# Multimode Lyddane-Sachs-Teller ratio for ionic polarisation

**Conventions for all problems.** SI units are used. All fields and displacements point along one principal axis of the crystal, so $D$ is parallel to $E$, and $k(\omega)$ is the relative permittivity along that axis: $D=\varepsilon_0 k(\omega)E$. Time dependence is $\cos\omega t$ and damping is absent. Wavelengths are long compared with the unit cell. The electronic part $k_{\rm e}>0$, taken at fixed nuclei, is constant from zero frequency through all lattice modes. The static value is $k_{\rm s}=k(0)$. There are $n$ infrared modes. Their transverse frequencies $\omega_{{\rm TO},j}$ are those of free vibration at $E=0$; they are positive, distinct and numbered upwards. The abbreviations are

$$a_j=\omega_{{\rm TO},j}^2,\qquad b_j=\omega_{{\rm LO},j}^2,\qquad x=\omega^2 .$$

## Problem 1. Permittivity of a crystal with $n$ modes

A cell of volume $V$ has mass-weighted normal coordinates $Q_j$, each coupled to the macroscopic field by a constant $z_j\neq0$. Its potential energy in the field is

$$U=\sum_j\tfrac12 a_jQ_j^2-E\sum_j z_jQ_j-\tfrac12\varepsilon_0V(k_{\rm e}-1)E^2 .$$

Find $k(\omega)$ and $k_{\rm s}$.

### Solution

The coordinates are mass-weighted, so the equation of motion is $\ddot Q_j=-\partial U/\partial Q_j$:

$$\ddot Q_j+a_jQ_j=z_jE .$$

For a field oscillating at $\omega$, the second derivative multiplies $Q_j$ by $-\omega^2$. The driven amplitude is therefore

$$Q_j=\frac{z_jE}{a_j-\omega^2}.$$

The dipole moment of the cell is $-\partial U/\partial E$. Division by $V$ gives the polarisation

$$P=\varepsilon_0(k_{\rm e}-1)E+\frac1V\sum_j z_jQ_j .$$

With $k=1+P/(\varepsilon_0E)$ this becomes

$$k(\omega)=k_{\rm e}+\sum_{j=1}^n\frac{F_j}{a_j-\omega^2},\qquad F_j=\frac{z_j^2}{\varepsilon_0V}>0 .$$

At $\omega=0$,

$$k_{\rm s}=k_{\rm e}+\sum_j\frac{F_j}{a_j}.$$

Each mode adds a positive term to the static permittivity. The transverse frequencies are the poles of $k(\omega)$.

## Problem 2. Longitudinal frequencies

A longitudinal wave travels along the principal axis, with its field parallel to its wave vector. There is no free charge.

(a) Show that its frequencies are the zeros of $k(\omega)$.

(b) Show that there are $n$ of them and that they interlace with the transverse frequencies.

### Solution

**(a)** For a plane wave of wave number $q\neq0$, the condition $\nabla\cdot\mathbf D=0$ reads $qD=0$, hence $D=0$. If $E\neq0$, then $D=\varepsilon_0kE=0$ requires $k(\omega)=0$.

The alternative $E=0$ has to be excluded. It would leave a free vibration at some $a_j$. The $a_j$ are distinct, so a single coordinate $Q_j$ would be nonzero, and $D=z_jQ_j/V$ would not vanish. This contradicts $D=0$.

**(b)** As a function of $x=\omega^2$, the permittivity has the derivative

$$\frac{dk}{dx}=\sum_j\frac{F_j}{(a_j-x)^2}>0 .$$

It therefore rises strictly between poles. Three kinds of interval cover $x\ge0$:

- For $0\le x<a_1$, $k$ starts at $k_{\rm s}>0$ and rises. There is no zero.
- For $a_j<x<a_{j+1}$, $k$ rises from $-\infty$ to $+\infty$. There is one zero, $b_j$.
- For $x>a_n$, $k$ rises from $-\infty$ towards $k_{\rm e}>0$. There is one zero, $b_n$.

The count is $n$, and the order is

$$a_1<b_1<a_2<b_2<\dots<a_n<b_n .$$

## Problem 3. Product form and the static ratio

Write $k(\omega)$ in terms of its poles and zeros. Deduce $k_{\rm s}/k_{\rm e}$.

### Solution

Multiply $k$ by all its denominators:

$$N(x)=k\prod_j(a_j-x)=k_{\rm e}\prod_j(a_j-x)+\sum_jF_j\prod_{i\neq j}(a_i-x).$$

This is a polynomial of degree $n$. Its leading term comes from the first product and equals $k_{\rm e}(-x)^n$, because each term of the sum has degree $n-1$.

Every $b_j$ is a zero of $N$. By Problem 2 these are $n$ distinct numbers, so they are all the zeros of a polynomial of degree $n$. The leading term then fixes the prefactor:

$$N(x)=k_{\rm e}\prod_j(b_j-x).$$

Division by the denominators gives

$$k(\omega)=k_{\rm e}\prod_{j=1}^n\frac{\omega_{{\rm LO},j}^2-\omega^2}{\omega_{{\rm TO},j}^2-\omega^2}.$$

Setting $\omega=0$ yields the multimode Lyddane-Sachs-Teller ratio:

$$\boxed{\frac{k_{\rm s}}{k_{\rm e}}=\prod_{j=1}^n\left(\frac{\omega_{{\rm LO},j}}{\omega_{{\rm TO},j}}\right)^2}$$

With the numbering of Problem 2, each factor exceeds 1. The value of the product does not depend on how the longitudinal and transverse frequencies are paired.

## Problem 4. The same ratio from the equations of motion

Derive the ratio again without using the zeros of $k(\omega)$. Eliminate the field of a longitudinal wave and take the determinant of the resulting dynamical matrix. What does its trace give?

### Solution

In a longitudinal wave $D=\varepsilon_0E+P=0$. With $P$ from Problem 1,

$$E=-\frac{1}{\varepsilon_0k_{\rm e}V}\sum_jz_jQ_j .$$

The field opposes the ionic polarisation and is inversely proportional to $k_{\rm e}$. Insert it into the equation of motion and define $f_j=z_j/\sqrt{\varepsilon_0V}$, so that $f_j^2=F_j$:

$$\ddot Q_i=-\sum_jM_{ij}Q_j,\qquad M_{ij}=a_i\delta_{ij}+\frac{f_if_j}{k_{\rm e}} .$$

The eigenvalues of $M$ are the squared longitudinal frequencies $b_j$. Let $A$ be the diagonal matrix of the $a_j$, which is invertible because every $a_j>0$. The matrix determinant lemma for a rank-one addition gives

$$\prod_jb_j=\det\left(A+\frac{ff^{\rm T}}{k_{\rm e}}\right)=\det A\left(1+\frac{f^{\rm T}A^{-1}f}{k_{\rm e}}\right).$$

Here $\det A=\prod_ja_j$ and $f^{\rm T}A^{-1}f=\sum_jF_j/a_j=k_{\rm s}-k_{\rm e}$. The bracket equals $k_{\rm s}/k_{\rm e}$, and the ratio of Problem 3 follows.

The trace gives a second relation:

$$\sum_j(b_j-a_j)=\frac1{k_{\rm e}}\sum_jF_j .$$

## Problem 5. What the frequencies determine

(a) Which measure of the ionic excess follows from the mode frequencies alone?

(b) Express the static contribution $\Delta k_j=F_j/a_j$ of each mode through the frequencies and $k_{\rm e}$.

(c) Evaluate both for an isotropic model carbide cap with two infrared modes. The assumed electronic permittivity is 4, and the assumed wavenumbers $\tilde\nu=\omega/(2\pi c)$ are:

| Mode | TO (cm$^{-1}$) | LO (cm$^{-1}$) |
|---|---|---|
| 1 | 780 | 850 |
| 2 | 1000 | 1030 |

### Solution

**(a)** Subtracting 1 from the boxed ratio gives the relative excess:

$$\frac{k_{\rm s}-k_{\rm e}}{k_{\rm e}}=\prod_j\frac{b_j}{a_j}-1 .$$

It follows from the frequency ratios alone. The absolute excess $k_{\rm s}-k_{\rm e}$ needs $k_{\rm e}$ as well.

The differences $\omega_{\rm LO}-\omega_{\rm TO}$ do not suffice for either measure. For one mode with difference $\delta$, the ratio is $(1+\delta/\omega_{\rm TO})^2$, which still depends on $\omega_{\rm TO}$.

**(b)** Multiply both forms of $k$ by $(a_j-x)$ and let $x\to a_j$. The sum of Problem 1 leaves $F_j$, and the product of Problem 3 leaves the remaining factors:

$$F_j=k_{\rm e}(b_j-a_j)\prod_{i\neq j}\frac{b_i-a_j}{a_i-a_j},\qquad \Delta k_j=\frac{F_j}{a_j}.$$

The contribution of one mode therefore involves the frequencies of all modes.

**(c)** The factor $2\pi c$ cancels in every ratio, so wavenumbers can be used directly. The two factors of the product are 1.188 and 1.061, and their product is 1.260. Hence

- the static permittivity of the model cap is 5.04;
- its relative ionic excess is 26.0 %;
- its absolute ionic excess is 1.04.

For two modes the formula in (b) reads

$$\Delta k_1=k_{\rm e}\frac{(b_1-a_1)(b_2-a_1)}{a_1(a_2-a_1)},\qquad
\Delta k_2=k_{\rm e}\frac{(b_2-a_2)(a_2-b_1)}{a_2(a_2-a_1)} .$$

The values are $\Delta k_1=$ 0.867 and $\Delta k_2=$ 0.173. Their sum reproduces the absolute excess, and mode 1 supplies the larger part.

The wavenumbers $\tilde\nu$ of the LO and TO modes are plotted against a common factor $g$ that multiplies both $F_j$ of the cap, with $k_{\rm e}=$ 4 and the TO wavenumbers 780 and 1000 cm$^{-1}$ held fixed; $g=1$ is the cap of the table. Each LO wavenumber starts at its TO value and rises with $g$. The lower LO curve stays below the upper TO line throughout, as the interlacing of Problem 2 requires.

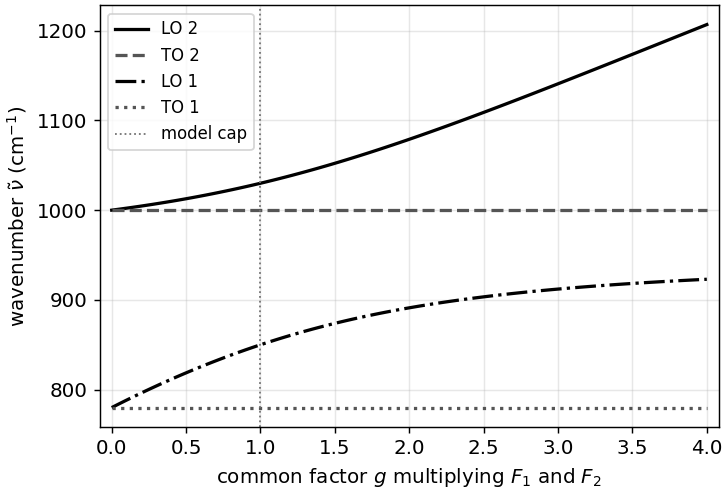

## Problem 6. Cubic SiC as the reference

Treat a model of cubic SiC with one Si and one C atom per primitive cell. The assumed parameters are an electronic permittivity of 6.5, a TO wavenumber of 800 cm$^{-1}$, an LO wavenumber of 970 cm$^{-1}$ and a primitive-cell volume of 20 Å$^3$. The atomic masses are 28.085 amu for Si and 12.011 amu for C.

(a) How many factors does the ratio have? Find $k_{\rm s}$ and the ionic excess.

(b) Find the effective charge number $Z$ that produces this splitting, and confirm $k_{\rm s}$ from the static displacement of the ions.

(c) By how much does $k_{\rm s}$ change if the LO wavenumber is raised by 10 cm$^{-1}$ at fixed $k_{\rm e}$ and fixed TO wavenumber?

(d) Split the permittivity ratio between this reference and the cap of Problem 5 into an electronic and an ionic factor.

### Solution

**(a)** In a cubic crystal the permittivity tensor is a multiple of the unit tensor, so every direction is a principal axis. Two atoms have one relative displacement $u=u_{\rm Si}-u_{\rm C}$ along a given axis. Hence $n=1$, and the product has a single factor:

$$\frac{k_{\rm s}}{k_{\rm e}}=\left(\frac{\tilde\nu_{\rm LO}}{\tilde\nu_{\rm TO}}\right)^2 .$$

Its value is 1.470. The model's static permittivity is 9.56, of which 3.06 is ionic. The relative excess is 47.0 %.

**(b)** Let the ions carry effective charges $+Ze$ and $-Ze$ with $Z>0$, and let $K$ be the restoring force constant at $E=0$. The two equations of motion are

$$m_{\rm Si}\ddot u_{\rm Si}=-Ku+ZeE,\qquad m_{\rm C}\ddot u_{\rm C}=Ku-ZeE .$$

Divide each by its mass and subtract. With the reduced mass $\mu=m_{\rm Si}m_{\rm C}/(m_{\rm Si}+m_{\rm C})$,

$$\mu\ddot u=-Ku+ZeE,\qquad \omega_{\rm TO}^2=\frac K\mu .$$

The normal coordinate is $Q=\sqrt\mu\,u$, so $z=Ze/\sqrt\mu$ and $F=Z^2e^2/(\varepsilon_0\mu V)$. For one mode, Problem 5 gives $F=k_{\rm e}(\omega_{\rm LO}^2-\omega_{\rm TO}^2)$. Therefore

$$Z=\frac1e\sqrt{\varepsilon_0\mu Vk_{\rm e}\left(\omega_{\rm LO}^2-\omega_{\rm TO}^2\right)} .$$

The reduced mass is 8.413 amu, and the charge number is $Z=$ 2.59.

For the confirmation, the force constant is $K=\mu\omega_{\rm TO}^2=$ 317 N/m. A static field displaces the ions by $u=ZeE/K$, which adds the polarisation $Zeu/V$. Hence

$$k_{\rm s}=k_{\rm e}+\frac{Z^2e^2}{\varepsilon_0VK} .$$

This evaluates to 9.56, in agreement with (a).

**(c)** With $\delta$ the increase of the LO wavenumber,

$$\Delta k_{\rm s}=k_{\rm e}\frac{(\tilde\nu_{\rm LO}+\delta)^2-\tilde\nu_{\rm LO}^2}{\tilde\nu_{\rm TO}^2}
=k_{\rm s}\left(\frac{2\delta}{\tilde\nu_{\rm LO}}+\frac{\delta^2}{\tilde\nu_{\rm LO}^2}\right).$$

The change is 0.198. To first order in $\delta$, the relative change of $k_{\rm s}$ is twice that of the LO wavenumber.

**(d)** The static permittivity is $k_{\rm e}$ times the product of squared frequency ratios, so the ratio of two materials separates into two factors:

$$\frac{k_{\rm s}^{\rm ref}}{k_{\rm s}^{\rm cap}}=
\frac{k_{\rm e}^{\rm ref}}{k_{\rm e}^{\rm cap}}\times
\frac{\left(\tilde\nu_{\rm LO}/\tilde\nu_{\rm TO}\right)^2_{\rm ref}}{\prod_j\left(\tilde\nu_{{\rm LO},j}/\tilde\nu_{{\rm TO},j}\right)^2_{\rm cap}} .$$

| Quantity | Reference model | Cap model | Ratio |
|---|---|---|---|
| $k_{\rm e}$ | 6.5 | 4 | 1.62 |
| Product of squared LO/TO ratios | 1.47 | 1.26 | 1.17 |
| $k_{\rm s}$ | 9.56 | 5.04 | 1.90 |

Both factors exceed 1, and the electronic one is the larger. For these two models, the lower static permittivity of the cap comes from weaker electronic polarisation and, to a smaller degree, from a smaller relative ionic excess.